# How far can an oxide tier span after nitride removal?

Gate replacement removes the sacrificial nitride and leaves oxide tiers separated by open gaps. When the rinse liquid dries, its surface tension pulls neighbouring tiers together. The task is to find the longest span that resists collapse.

## Model and conventions

Two identical flat tiers of thickness $t$ face each other across a gap $g$. Each is clamped along two parallel lines, $x=0$ and $x=L$, and is long in the direction parallel to those lines. The premises are:

- The tiers are elastic, free of built-in stress, and bend with small slopes. Stretching of the mid-plane is left out of the model. The bending stiffness per unit width is $D = E t^3/[12(1-\nu^2)]$, with Young's modulus $E$ and Poisson ratio $\nu$.
- Liquid of surface tension $S$ and contact angle $\theta<90^\circ$ fills the gap between the two tiers. Their outer faces are dry.
- The deflection $w$ of each tier at its reference point counts as positive towards the other tier. The remaining gap there is $h=g-2w$.
- The model is lumped: the pressure is uniform over the span and is set by $h$. It is the only load.
- The tiers start flat and move slowly enough for inertia to drop out.

The stack has 20 nm tiers at a pitch of 40 nm, so $g$ = 20 nm. The remaining parameters are assumed: $E$ = 70 GPa, $\nu$ = 0.2, $S$ = 0.07 N/m and $\cos\theta$ = 0.9. The numerical results therefore belong to this model stack.

## Wrong attempt

**This attempt contains an error, and its final limit is wrong.**

> **Line 1.** A meniscus between parallel faces a distance $h$ apart lowers the liquid pressure by
> $$p=\frac{2S\cos\theta}{h}=\frac{2S\cos\theta}{g-2w}.$$
>
> **Line 2.** A tier of length $L$ under uniform pressure $p$ deflects by $w=pL^4/(8D)$. Its stiffness per unit area is therefore
> $$k=\frac{p}{w}=\frac{8D}{L^4}=\frac{2Et^3}{3(1-\nu^2)L^4}.$$
>
> **Line 3.** Balance requires $k\,w(g-2w)=2S\cos\theta$. The left side peaks at $w=g/4$ with the value $kg^2/8$, so the tiers stay apart if $kg^2/8>2S\cos\theta$.
>
> **Line 4.** Inserting $k$ gives
> $$L^4<\frac{Et^3g^2}{24(1-\nu^2)S\cos\theta}.$$
> For the model stack, the limit is $L$ = 111 nm.

## The symptom

Plot the deflection that belongs to line 2 along the whole tier:
$$w(x)=\frac{p\,x^2(x^2-4Lx+6L^2)}{24D}.$$
At $x=0$ both deflection and slope vanish, as they should. At $x=L$ the deflection is $pL^4/(8D)$, the full value used in line 2. Yet $x=L$ is a clamp, where the deflection must be zero. At the limit found in line 4, the attempt moves this clamped edge by $g/4$ = 5.0 nm.

The support forces show the same fault. The curve has $w'''(L)=0$, so the edge at $x=L$ carries no shear force and the edge at $x=0$ carries the entire load $pL$ per unit width. The real arrangement is mirror-symmetric about midspan, so each edge must carry $pL/2$.

## The faulty line

Line 2 is at fault. The expression $pL^4/(8D)$ is the tip deflection of a cantilever, which is clamped at one end and free at the other. Lines 1 and 3 do not depend on how the tier is supported, so they survive. Line 4 inherits the wrong stiffness.

## Mended derivation

**Step 1: bend the tier with both clamps in place.** The deflection obeys
$$D\,w''''(x)=p,\qquad w(0)=w'(0)=w(L)=w'(L)=0.$$
The solution is
$$w(x)=\frac{p\,x^2(L-x)^2}{24D}.$$
The factor $x^2(L-x)^2$ gives zero deflection and zero slope at both ends, and its fourth derivative is 24.

**Step 2: find the stiffness.** The deflection is largest at midspan, which becomes the reference point:
$$w=\frac{p\,(L/2)^4}{24D}.$$
With $D$ inserted, the stiffness per unit area is
$$k=\frac{p}{w}=\frac{24\cdot16\,D}{L^4}=\frac{32Et^3}{(1-\nu^2)L^4}.$$

**Step 3: test the balance for stability.** The net closing pressure on each tier is
$$f(w)=\frac{2S\cos\theta}{g-2w}-kw.$$
Setting $f=0$ gives $k\,w(g-2w)=2S\cos\theta$. Using this relation to eliminate $S\cos\theta$ from the derivative yields, at equilibrium,
$$f'(w)=\frac{k(4w-g)}{g-2w}.$$
A stable equilibrium needs $f'<0$, hence $w<g/4$.

The product $w(g-2w)$ rises from zero to $g^2/8$ at $w=g/4$ and then falls. If $2S\cos\theta<kg^2/8$, there are two equilibria. Tiers that start flat reach the one with smaller $w$, which is stable, and stop there. If $2S\cos\theta>kg^2/8$, then $f$ is positive at every $w$ between 0 and $g/2$, and the gap closes.

Step 3 is drawn here for the model stack, with the capillary pressure $2S\cos\theta/(g-2w)$ and the elastic restoring pressure $kw$ plotted against $w$ for three spans, while $t$, $g$ and the material parameters stay fixed. At a span of 260 nm the restoring line crosses the capillary curve twice, and the tiers stop at the first crossing. At the limiting span the line only touches the curve, at $w=g/4$, and at 350 nm it stays below the curve, so nothing stops the closing.

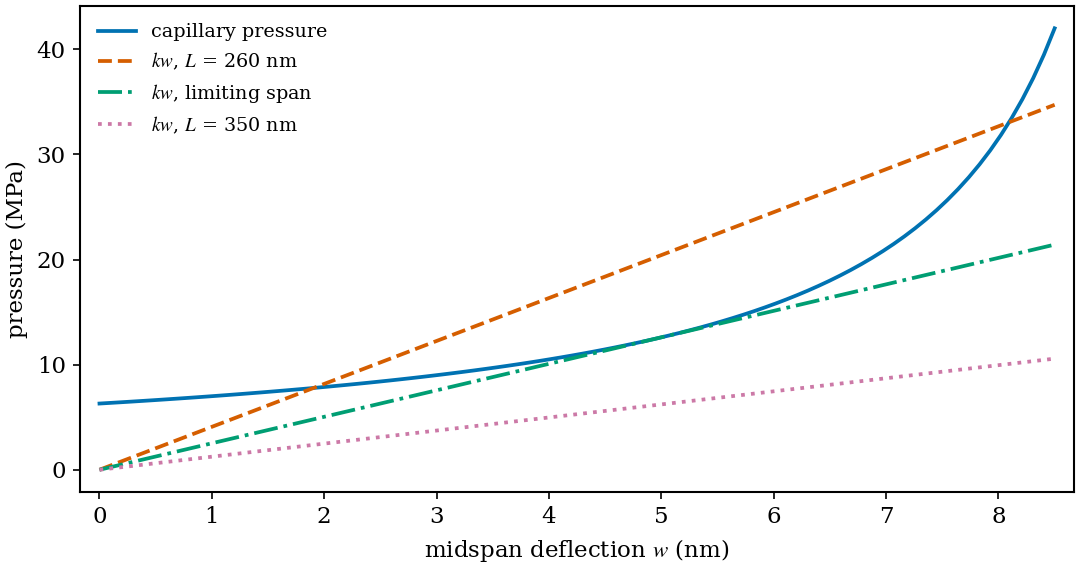

**Step 4: solve for the span.** The condition for resisting collapse is
$$\frac{32Et^3}{(1-\nu^2)L^4}\,\frac{g^2}{8}>2S\cos\theta,$$
which gives
$$\boxed{L^4<\frac{2Et^3g^2}{(1-\nu^2)\,S\cos\theta}}$$

For the model stack, the limit is $L$ = 293 nm.

## Size of the error

The two stiffnesses differ by a factor of 48 at equal span. The limit on $L^4$ differs by the same factor, so the limiting spans differ by $48^{1/4}$ = 2.63. The slip makes the permitted span too short by 182 nm, or 62.0% of the correct limit.

A layout with a span of 200 nm shows the consequence. Dividing the collapse condition by $g$ turns it into a comparison of pressures: the capillary pressure in the undeflected gap, $2S\cos\theta/g$, must stay below $kg/8$.

| Quantity at this span | Cantilever stiffness (wrong) | Both ends clamped |
|---|---:|---:|
| $2S\cos\theta/g$ (MPa) | 6.30 | 6.30 |
| $kg/8$ (MPa) | 0.608 | 29.2 |
| Verdict | collapses | stays open |

The wrong rule rejects a layout that the mended model accepts. The accepted tiers still bend. With $L_{\max}$ denoting the limiting span, the smaller root of the balance equation is
$$w=\frac{g}{4}\left[1-\sqrt{1-\left(\frac{L}{L_{\max}}\right)^4}\,\right].$$
Here each tier moves by 0.573 nm at midspan, leaving a gap of 18.9 nm while the liquid is present.